Trace HBr in rinse water, inferred from conductivity

PROBLEM

Etched wafers release residual HBr into ultrapure rinse water. A conductivity cell reads a blank, two standards and a rinse sample, all at one temperature. The readings are made up for this exercise and rounded. Their errors are independent, with the standard deviations shown.

Blank, no HBr: κ₀ = (55.0 ± 0.1) nS/cm
Standard 1, 10 ppb: κ₁ = (83.8 ± 0.1) nS/cm
Standard 2, 100 ppb: κ₂ = (536 ± 1) nS/cm
Rinse sample: κₓ = (57.0 ± 0.1) nS/cm

A further independent, made-up reading gives the fraction of the current carried by H⁺ when the acid is in large excess over the water's own ions: t = 0.814 ± 0.002.

One ppb means a mass fraction of 10⁻⁹. The HBr molecule has the mass m = 80.91 amu, and the density of every solution is assumed to be ρ = 1.00 kg/L. The contents of the standards are taken as free of error.

In the model, HBr at molar concentration C is fully dissociated and there is no other solute. Activities equal concentrations, so that h = [H⁺] obeys h[OH⁻] = Kw. The ions contribute additively to the conductivity, with constant positive molar conductivities λ_H, λ_OH and λ_Br.

(a) Derive κ(C) and its limiting slopes. Which parameters can conductivity readings determine?
(b) Infer Kw and the three molar conductivities.
(c) Find the HBr content of the rinse sample.
(d) Carry the errors of the data through to the parameters, to first order.
(e) Do the same for the HBr content, and find the effect of a wrong cell constant.

SOLUTION

(a) The response curve

Electroneutrality requires h = [OH⁻] + C. With [OH⁻] = Kw/h this becomes h² − Ch − Kw = 0, whose positive root is

h = C/2 + √(C²/4 + Kw). (1)

Hence [OH⁻] = −C/2 + √(C²/4 + Kw). Inserting both concentrations into κ = λ_H h + λ_OH Kw/h + λ_Br C gives

κ = sC + r, with r = √(κ₀² + b²C²), (2)

where

s = λ_Br + (λ_H − λ_OH)/2,
b = (λ_H + λ_OH)/2,
κ₀ = 2b√Kw.

Define u = bC/r and v = κ₀/r. As C grows from zero, u rises from 0 towards 1. Differentiation of (2) gives

dκ/dC = s + bu, d²κ/dC² = b²κ₀²/r³ > 0. (3)

The slope therefore rises steadily from s at C = 0 towards

Λ = s + b = λ_H + λ_Br

at large C. The initial slope is the smaller one because (1) gives dh/dC = 1/2 and d[OH⁻]/dC = −1/2 at C = 0: half of the first protons added remove hydroxide ions.

The four parameters enter (2) through the three combinations κ₀, s and b. Raising λ_H by an amount ε while lowering λ_OH and λ_Br by ε changes κ by ε(h − [OH⁻] − C), which vanishes by electroneutrality. No number of conductivity readings on these solutions can thus separate the three molar conductivities. They do determine Kw = (κ₀/(2b))², and the reading t supplies the missing condition.

(b) The parameters

A mass fraction w corresponds to C = wρ/(N_A m), with N_A the Avogadro constant. One ppb is 12.36 nmol/L, so C₁ = 123.59 nmol/L and C₂ = 1235.9 nmol/L.

Squaring κ − sC = r gives

κ² − κ₀² = 2sκC + qC², with q = b² − s². (4)

In the variables x = κ/C and y = (κ² − κ₀²)/C² this is the straight line y = 2sx + q. The two standards fix it:

s = (y₁ − y₂)/[2(x₁ − x₂)], q = y₁ − 2sx₁, b = √(q + s²). (5)

The data give x₁ = 678.03 and x₂ = 433.68 in S cm²/mol, and y₁ = 2.6169 × 10⁵ and y₂ = 1.8610 × 10⁵ in the square of that unit. It follows that

s = 154.7 S cm²/mol,
b = 275.4 S cm²/mol,
Λ = 430.1 S cm²/mol,
Kw = 9.97 × 10⁻¹⁵ mol²/L².

Both standards have κ − sC > 0, so the squaring has introduced no false solution.

The current fraction of H⁺ is λ_H h/κ, which tends to t = λ_H/Λ at large C. Therefore

λ_H = tΛ = 350.1 S cm²/mol,
λ_Br = (1 − t)Λ = 80.0 S cm²/mol,
λ_OH = 2b − λ_H = 200.7 S cm²/mol.

(c) The rinse sample

Since s > 0, the curve rises without bound from κ₀, and a reading κₓ > κ₀ belongs to one concentration. Equation (4) is a quadratic for it. The inferred q is positive, so the two roots have opposite signs, and the positive one is

Cₓ = (κₓ² − κ₀²)/[sκₓ + √(b²κₓ² − qκ₀²)]. (6)

This gives Cₓ = 12.3 nmol/L, or 0.99 ppb.

As a check, the slope lies between s and Λ, so that (κₓ − κ₀)/Λ < Cₓ < (κₓ − κ₀)/s. These bounds are 0.38 ppb and 1.05 ppb. Dividing the excess conductivity by the molar conductivity Λ of the acid would thus account for less than half of the HBr present.

The concentration C runs along the logarithmic horizontal axis of the figure, which shows the excess conductivity κ − κ₀ from (2) for the inferred s and b and κ₀ = 55.0 nS/cm. The curve passes through both standards as it crosses over from the line sC to the line ΛC. The sample's excess of 2.0 nS/cm meets it at Cₓ = 12.3 nmol/L, where it still lies close to sC and well below ΛC.

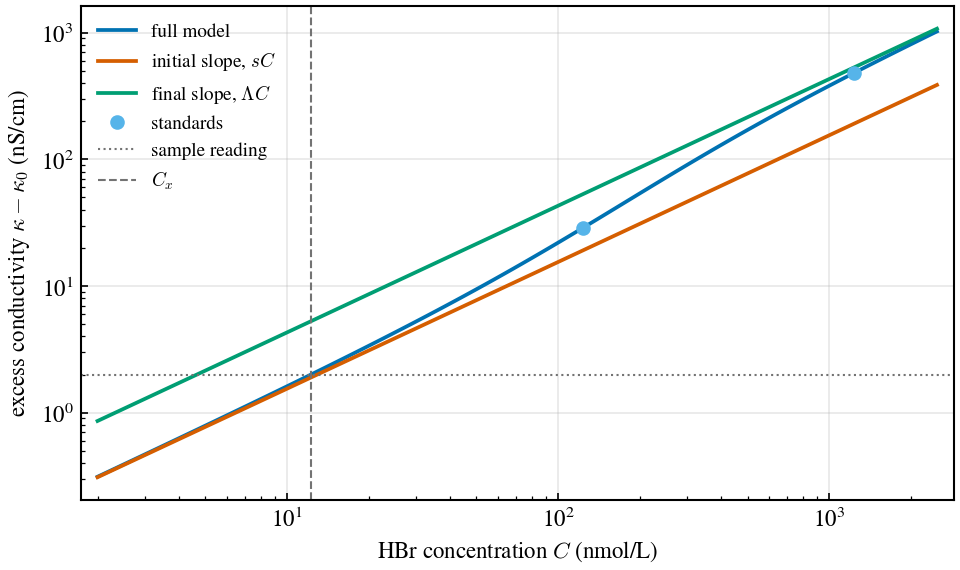

(d) Errors of the parameters

The total differential of (2) is

δκ = v δκ₀ + C(δs + u δb) + (s + bu) δC. (7)

For the standards δC = 0. With the abbreviation eᵢ = (δκᵢ − vᵢ δκ₀)/Cᵢ, equation (7) reads δs + uᵢ δb = eᵢ for i = 1, 2. Writing D = u₂ − u₁, the solution is

δb = (e₂ − e₁)/D, δs = (u₂e₁ − u₁e₂)/D. (8)

The separation of s from b thus rests on the difference in u between the standards. Here u₁ = 0.526, u₂ = 0.987, v₁ = 0.850 and v₂ = 0.160. The definitions of Λ and Kw give

δΛ = δs + δb, δKw/Kw = 2(δκ₀/κ₀ − δb/b). (9)

The blank enters both e₁ and e₂, so these two are correlated. Each result must first be expressed in the independent errors δκ₀, δκ₁ and δκ₂, whose contributions then add in quadrature. Each line below lists the shifts caused by raising κ₀, κ₁ and κ₂ in turn by one standard deviation, followed by the combined standard deviation σ.

s, in S cm²/mol: -1.46, 1.73, -0.92; σ = 2.4
b, in S cm²/mol: 1.46, -1.76, 1.76; σ = 2.9
Λ, in S cm²/mol: 0.01, -0.02, 0.83; σ = 0.83
Kw, in percent: -0.70, 1.27, -1.27; σ = 1.9

Every reading moves s and b in opposite directions, and their sum Λ is better determined than either of them.

For the individual ions,

δλ_H = t δΛ + Λ δt,
δλ_Br = (1 − t) δΛ − Λ δt,
δλ_OH = 2δb − δλ_H.

Collecting the terms reading by reading, with δt as a fourth independent error, gives standard deviations of 1.1 S cm²/mol for λ_H, 0.9 S cm²/mol for λ_Br and 5.4 S cm²/mol for λ_OH.

(e) Error of the HBr content

For the sample, (7) is solved for δC, and δs and δb are taken from (8):

δCₓ = [δκₓ − vₓ δκ₀ − Cₓ(p₁e₁ + p₂e₂)]/(s + buₓ), (10)

with p₁ = (u₂ − uₓ)/D and p₂ = (uₓ − u₁)/D. The reading t does not enter. Here uₓ = 0.0613, vₓ = 0.998, p₁ = 2.01 and p₂ = -1.01, and the local slope s + buₓ is 172 S cm²/mol.

Raising κₓ, κ₀, κ₁ and κ₂ in turn by one standard deviation shifts the content by 0.047, -0.039, -0.009 and 0.005 ppb. Addition in quadrature gives the result

HBr content = (0.99 ± 0.06) ppb.

The sample and blank readings supply more than nine tenths of the variance.

A wrong cell constant multiplies all four conductivities by one factor f. By (5), s and b then acquire the factor f and q acquires f². All three molar conductivities are multiplied by f, whereas f cancels from Kw = (κ₀/(2b))² and from (6). The inferred ion product and HBr content are unaffected.

Comparison with the generating values

The readings were made by rounding the model's values for the assumed parameters λ_H = 350, λ_OH = 200 and λ_Br = 80 S cm²/mol and Kw = 10⁻¹⁴ mol²/L², with an assumed sample content of 1 ppb. Each inferred value is a property of this model and lies within one standard deviation of its generating value.